\section{Interface pinning: chemical potential difference between a crystal and its melt}

A harmonic bias can hold a crystal and its melt side by side at a temperature where one of them would otherwise grow. The mean force that the bias must supply gives the difference of their chemical potentials. Newton's method then turns that difference into a melting temperature.

\subsection{System, conventions and premises}

A periodic box holds $N$ atoms of one element at temperature $T$. A slab of crystal and a slab of melt meet at two flat interfaces normal to $z$. The box length along $z$ fluctuates at constant normal pressure $p$. The cross-section $A$ is fixed at the value for which the bulk crystal at $T$ and $p$ is under hydrostatic pressure.

The subscripts $s$ and $l$ denote solid and liquid. Chemical potentials $\mu$, enthalpies $h$, entropies $s$ and heat capacities $c$ at constant pressure are all per atom. Differences are defined as
\begin{equation}
\Delta\mu=\mu_s-\mu_l,\qquad \Delta h=h_l-h_s,\qquad \Delta s=s_l-s_s,\qquad \Delta c=c_l-c_s .
\label{eq:conv}
\end{equation}
The first difference is solid minus liquid, and the other three are liquid minus solid. A positive $\Delta\mu$ therefore means that the liquid is the stable phase. We write $\beta=1/(k_BT)$.

The derivation uses four premises.
\begin{enumerate}
\item Each slab has a bulk interior. The dividing surfaces are placed so that the interfaces carry no excess atoms, hence $N_s+N_l=N$. The solid fraction $x=N_s/N$ is treated as continuous.
\item The interfaces contribute a free energy $G_i$ that does not depend on $x$.
\item The order parameter is an average over atoms, $Q=N^{-1}\sum_j q_j$, where $q_j$ measures the local crystalline order around atom $j$. Its bulk values are $Q_s$ and $Q_l$, with $Q_s\neq Q_l$. The interfaces add an offset $Q_i$ that does not depend on $x$.
\item The bias keeps the system inside the two-phase range, so the weight outside that range is dropped and integrals over $Q$ or $x$ are extended to the whole real line.
\end{enumerate}

\subsection{Step 1: the unbiased free energy is linear in $Q$}

Let $G(x)$ be the Gibbs free energy of the system constrained to solid fraction $x$. By premises 1 and 2 it is the sum of the two bulk parts and a constant:
\begin{equation}
G(x)=N\left[x\mu_s+(1-x)\mu_l\right]+G_i
     =N\mu_l+G_i+N\Delta\mu\,x .
\label{eq:gx}
\end{equation}
Moving one atom from the melt to the crystal changes $x$ by $1/N$ and $G$ by $\Delta\mu$.

By premise 3, the sum over atoms splits in the same way. For the moment, let $Q$ be sharp at given $x$:
\begin{equation}
Q=xQ_s+(1-x)Q_l+Q_i=Q_l+Q_i+x\,\Delta Q,\qquad \Delta Q=Q_s-Q_l .
\label{eq:qx}
\end{equation}
Solving for the solid fraction gives
\begin{equation}
x=\frac{Q-Q_l-Q_i}{\Delta Q}.
\label{eq:xq}
\end{equation}
Inserting \eqref{eq:xq} into \eqref{eq:gx} and collecting the terms without $Q$ in a constant, we find
\begin{equation}
G(Q)=\mathrm{const}+gQ,\qquad g=\frac{N\Delta\mu}{\Delta Q}.
\label{eq:gq}
\end{equation}
The Jacobian $|dx/dQ|=1/|\Delta Q|$ is constant, so the unbiased probability density of $Q$ in the two-phase range is
\begin{equation}
P_0(Q)\propto e^{-\beta gQ}.
\label{eq:p0}
\end{equation}
The interface offset $Q_i$ and the interface free energy $G_i$ have both disappeared into the normalisation.

\subsection{Step 2: the bias turns the slope into a displacement}

Add to the potential energy the bias
\begin{equation}
U_b(Q)=\frac{\kappa}{2}(Q-a)^2,\qquad \kappa>0 ,
\label{eq:bias}
\end{equation}
with spring constant $\kappa$ and anchor $a$. The Boltzmann weight of every configuration is multiplied by $e^{-\beta U_b}$. This factor is the same for all configurations with the same $Q$, so the new density is
\begin{equation}
P(Q)\propto P_0(Q)\,e^{-\beta U_b(Q)}
\propto \exp\left\{-\beta\left[gQ+\frac{\kappa}{2}(Q-a)^2\right]\right\}.
\label{eq:p}
\end{equation}
Write $gQ=g(Q-a)+ga$ and complete the square:
\begin{equation}
gQ+\frac{\kappa}{2}(Q-a)^2
=\frac{\kappa}{2}\left(Q-a+\frac{g}{\kappa}\right)^2+ga-\frac{g^2}{2\kappa}.
\label{eq:square}
\end{equation}
The last two terms do not depend on $Q$ and drop out on normalisation. What remains is a Gaussian with
\begin{equation}
\langle Q\rangle=a-\frac{g}{\kappa},\qquad
\langle (Q-\langle Q\rangle)^2\rangle=\frac{k_BT}{\kappa}.
\label{eq:moments}
\end{equation}
The mean carries the thermodynamic driving force. The variance depends on temperature and spring constant, but not on $\Delta\mu$.

Solve the first relation for $g=-\kappa(\langle Q\rangle-a)$ and insert the definition of $g$ from \eqref{eq:gq}. The result is the interface pinning formula:
\begin{equation}
\boxed{\;\mu_s-\mu_l=-\frac{\kappa\,(Q_s-Q_l)\,(\langle Q\rangle-a)}{N}\;}
\label{eq:pin}
\end{equation}

The sign can be read off directly. Let $Q_s>Q_l$. If the liquid is stable, $\Delta\mu>0$, and the system melts until the spring balances the driving force. The mean then lies below the anchor, $\langle Q\rangle<a$, and the right-hand side of \eqref{eq:pin} is positive. At coexistence $\Delta\mu=0$ and $\langle Q\rangle=a$.

\subsection{Step 3: fluctuations of $Q$ at fixed solid fraction}

Equation \eqref{eq:qx} made $Q$ sharp at given $x$. Thermal motion inside the slabs can be included. Replace the sharp relation by a Gaussian with the same mean and with a variance $\sigma^2$ that does not depend on $x$. With $Q'=Q-Q_l-Q_i$ and $\lambda=\beta N\Delta\mu$, the unbiased density becomes
\begin{equation}
P_0(Q)\propto\int_{-\infty}^{\infty}dx\;e^{-\lambda x}
\exp\left[-\frac{(Q'-x\Delta Q)^2}{2\sigma^2}\right].
\label{eq:conv1}
\end{equation}
Substitute $x=(Q'+\sigma t)/\Delta Q$. The first exponential splits into a factor with $Q'$ and a factor with $t$:
\begin{equation}
P_0(Q)\propto e^{-\lambda Q'/\Delta Q}\,\frac{\sigma}{|\Delta Q|}
\int_{-\infty}^{\infty}dt\;e^{-\lambda\sigma t/\Delta Q-t^2/2}
=e^{-\lambda Q'/\Delta Q}\,\frac{\sqrt{2\pi}\,\sigma}{|\Delta Q|}\,
e^{\lambda^2\sigma^2/(2\Delta Q^2)} .
\label{eq:conv2}
\end{equation}
The remaining integral is independent of $Q$. Since $\lambda/\Delta Q=\beta g$, the density is again proportional to $e^{-\beta gQ}$, as in \eqref{eq:p0}. Step 2 then applies without change. Fluctuations of this kind alter neither \eqref{eq:moments} nor \eqref{eq:pin}.

\subsection{Step 4: choosing the spring constant}

Here we return to sharp $Q$, so that \eqref{eq:xq} converts between $Q$ and $x$. Let $x_a=(a-Q_l-Q_i)/\Delta Q$ be the solid fraction at the anchor. From \eqref{eq:moments}, the mean and standard deviation of the solid fraction are
\begin{equation}
\langle x\rangle=x_a-\frac{N\Delta\mu}{\kappa\,\Delta Q^2},\qquad
\sigma_x=\frac{1}{|\Delta Q|}\sqrt{\frac{k_BT}{\kappa}} .
\label{eq:x}
\end{equation}
To keep $\langle x\rangle$ within a chosen distance $\delta$ of $x_a$, the spring must satisfy $\kappa\geq N|\Delta\mu|/(\delta\,\Delta Q^2)$.

At a fixed number $n$ of independent samples, a stiffer spring gives a larger standard error in $\Delta\mu$. The mean of the $n$ samples of $Q$ has standard deviation $\sqrt{k_BT/(\kappa n)}$. With $Q_s$ and $Q_l$ taken as known, \eqref{eq:pin} gives the standard error
\begin{equation}
\sigma_\mu=\frac{\kappa|\Delta Q|}{N}\sqrt{\frac{k_BT}{\kappa n}}
=\frac{|\Delta Q|}{N}\sqrt{\frac{\kappa k_BT}{n}} .
\label{eq:err}
\end{equation}
Multiplying by $\sigma_x$ removes both the spring constant and the order parameter:
\begin{equation}
\sigma_\mu\,\sigma_x=\frac{k_BT}{N\sqrt{n}} .
\label{eq:tradeoff}
\end{equation}
At fixed $T$, $N$ and $n$, a smaller error in $\Delta\mu$ is paid for by a wider excursion of the interfaces.

\subsection{Step 5: from $\Delta\mu$ to the melting temperature}

At constant pressure, $d\mu=-s\,dT$ holds for each phase. Subtracting the liquid relation from the solid one gives
\begin{equation}
\frac{d\Delta\mu}{dT}=-(s_s-s_l)=\Delta s .
\label{eq:slope}
\end{equation}
The melting temperature $T_m$ at pressure $p$ is defined by $\Delta\mu(T_m)=0$. Newton's method replaces $\Delta\mu(T)$ by its tangent at the current temperature $T_k$ and takes the zero of that tangent:
\begin{equation}
T_{k+1}=T_k-\frac{\Delta\mu(T_k)}{\Delta s(T_k)} .
\label{eq:newton}
\end{equation}

The entropy difference follows from quantities already at hand. Since $\mu=h-Ts$ in each phase, $\Delta\mu=-\Delta h+T\Delta s$, and therefore
\begin{equation}
\Delta s=\frac{\Delta h+\Delta\mu}{T} .
\label{eq:ds}
\end{equation}
Here $\Delta h$ comes from one bulk run of each phase at the same $T$ and $p$. With \eqref{eq:ds}, the Newton step takes the compact form
\begin{equation}
T_{k+1}=T_k\left(1-\frac{\Delta\mu}{\Delta h+\Delta\mu}\right)
=\frac{T_k\,\Delta h}{\Delta h+\Delta\mu}
=\frac{\Delta h(T_k)}{\Delta s(T_k)} .
\label{eq:compact}
\end{equation}

\subsection{Step 6: a condition for convergence}

Let $\Delta\mu(T)$ be twice continuously differentiable with $\Delta s>0$ on the interval $|T-T_m|\leq r$, where $0<r<T_m$. Because $ds/dT=c/T$ at constant pressure, its second derivative is $\Delta c/T$. Write $e_k=T_k-T_m$. Taylor's theorem about $T_k$, evaluated at $T_m$, states that
\begin{equation}
0=\Delta\mu(T_k)-\Delta s(T_k)\,e_k+\frac{\Delta c(\xi)}{2\xi}\,e_k^2
\label{eq:taylor}
\end{equation}
for some $\xi$ between $T_m$ and $T_k$. Divide by $\Delta s(T_k)$ and use \eqref{eq:newton} in the form $e_{k+1}=e_k-\Delta\mu(T_k)/\Delta s(T_k)$:
\begin{equation}
e_{k+1}=\frac{\Delta c(\xi)}{2\xi\,\Delta s(T_k)}\,e_k^2 .
\label{eq:quad}
\end{equation}
Let $M$ be the maximum of $|\Delta c|/T$ on the interval, divided by twice the minimum of $\Delta s$ there. Then $|e_{k+1}|\leq M e_k^2$. If the start lies in the interval and $Mr<1$, it follows that $|e_{k+1}|\leq Mr\,|e_k|$. The iterates stay in the interval and converge to $T_m$. Equation \eqref{eq:quad} also fixes the side of approach: for $\Delta c>0$, no iterate after the start lies below $T_m$.

\subsection{Numerical illustration: a model semiconductor and its melt}

The system is a model elemental semiconductor, with its crystal in contact with its melt. All input values in this section are assumed, including the simulation readings, and the results belong to this model.

The box holds $N=4000$ atoms at $T_0=1700\,\mathrm{K}$. The assumed order parameter is dimensionless and sharp at given $x$, with $Q_s=0.8$, $Q_l=0.1$ and $Q_i=0$. The spring constant is $\kappa=2000\,\mathrm{eV}$ and the anchor is $a=0.45$. The pinned run yields $\langle Q\rangle=0.433$ from $n=400$ independent samples. Bulk runs yield $\Delta h=0.45\,\mathrm{eV}$ per atom.

\paragraph{Chemical potential difference.} The displacement is $\langle Q\rangle-a=-0.017$. Equation \eqref{eq:pin} gives
\begin{equation}
\Delta\mu=-\frac{2000\,\mathrm{eV}\times 0.7\times(-0.017)}{4000}
=5.95\,\mathrm{meV}
\label{eq:num1}
\end{equation}
per atom. It is positive, so the melt is stable and $T_0$ lies above $T_m$. The standard error from \eqref{eq:err} is $\sigma_\mu=0.15\,\mathrm{meV}$.

\paragraph{Check of the pinned range.} The standard deviation of $Q$ is $0.00856$. The mean solid fraction is $\langle x\rangle=0.476$ with $\sigma_x=0.0122$, so both ends of the range, $x=0$ and $x=1$, are more than thirty standard deviations away. Averaging \eqref{eq:p} over the finite range from $Q_l$ to $Q_s$ reproduces the displacement to within one part in a million. Extending the integrals to the whole real line therefore changes the mean displacement by no more than that.

The spring constant $\kappa$ is varied in the figure, which shows the shift $x_a-\langle x\rangle$ and the standard deviation $\sigma_x$ from \eqref{eq:x} at fixed $\Delta\mu=5.95\,\mathrm{meV}$, $T_0=1700\,\mathrm{K}$, $N=4000$ and $\Delta Q=0.7$. Both fall as the spring stiffens, but the shift falls faster, and the two curves cross at $\kappa=7900\,\mathrm{eV}$. At the spring constant of the run, the shift is 2.0 times the standard deviation.

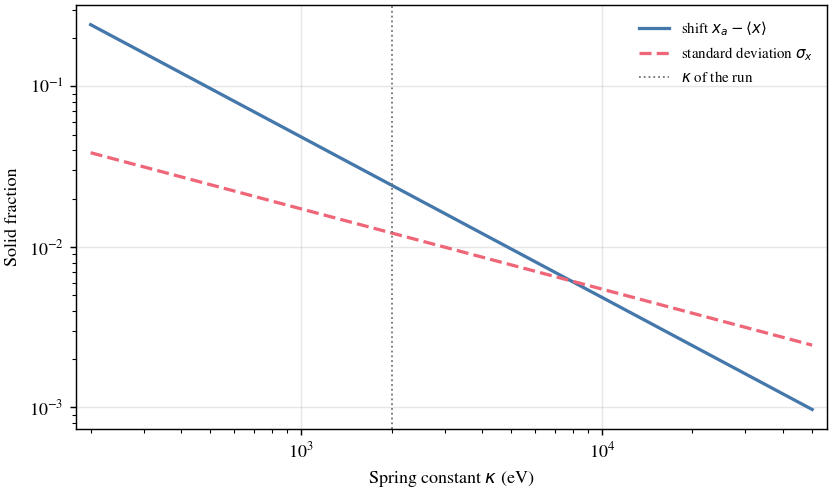

\paragraph{First Newton step.} Equation \eqref{eq:ds} gives $\Delta s=0.268\,\mathrm{meV/K}$ per atom. The temperature changes by
\begin{equation}
T_1-T_0=-\frac{\Delta\mu}{\Delta s}=-22.2\,\mathrm{K},
\qquad T_1=1677.82\,\mathrm{K}.
\label{eq:num2}
\end{equation}
With $\Delta h$ taken as known, differentiating \eqref{eq:compact} with respect to $\Delta\mu$ gives, to first order, the standard error $\sigma_T=T_1\sigma_\mu/(\Delta h+\Delta\mu)=0.55\,\mathrm{K}$.

\paragraph{Convergence.} To follow the iteration, assume a constant $\Delta c=0.03\,\mathrm{meV/K}$ per atom and take the readings at $T_0$ as free of error. Integrating $\Delta c/T$ twice from $T_0$ gives
\begin{equation}
\Delta\mu(T)=\Delta\mu(T_0)+\Delta s(T_0)\,(T-T_0)
+\Delta c\left[T\ln\frac{T}{T_0}-T+T_0\right].
\label{eq:model}
\end{equation}
The zero of this function, found numerically, is $T_m=1677.80\,\mathrm{K}$. For $r=T_0-T_m$ the product $Mr$ is below one, so the condition of Step 6 holds. The first step leaves an error of $T_1-T_m=0.016\,\mathrm{K}$, which is smaller than $\sigma_T$. A second step, with $\Delta h$ and $\Delta s$ evaluated at $T_1$, agrees with $T_m$ to within one part in a billion. For this model, the melting temperature is
\begin{equation}
T_m=1677.8\,\mathrm{K},\qquad \sigma_T=0.6\,\mathrm{K}.
\label{eq:final}
\end{equation}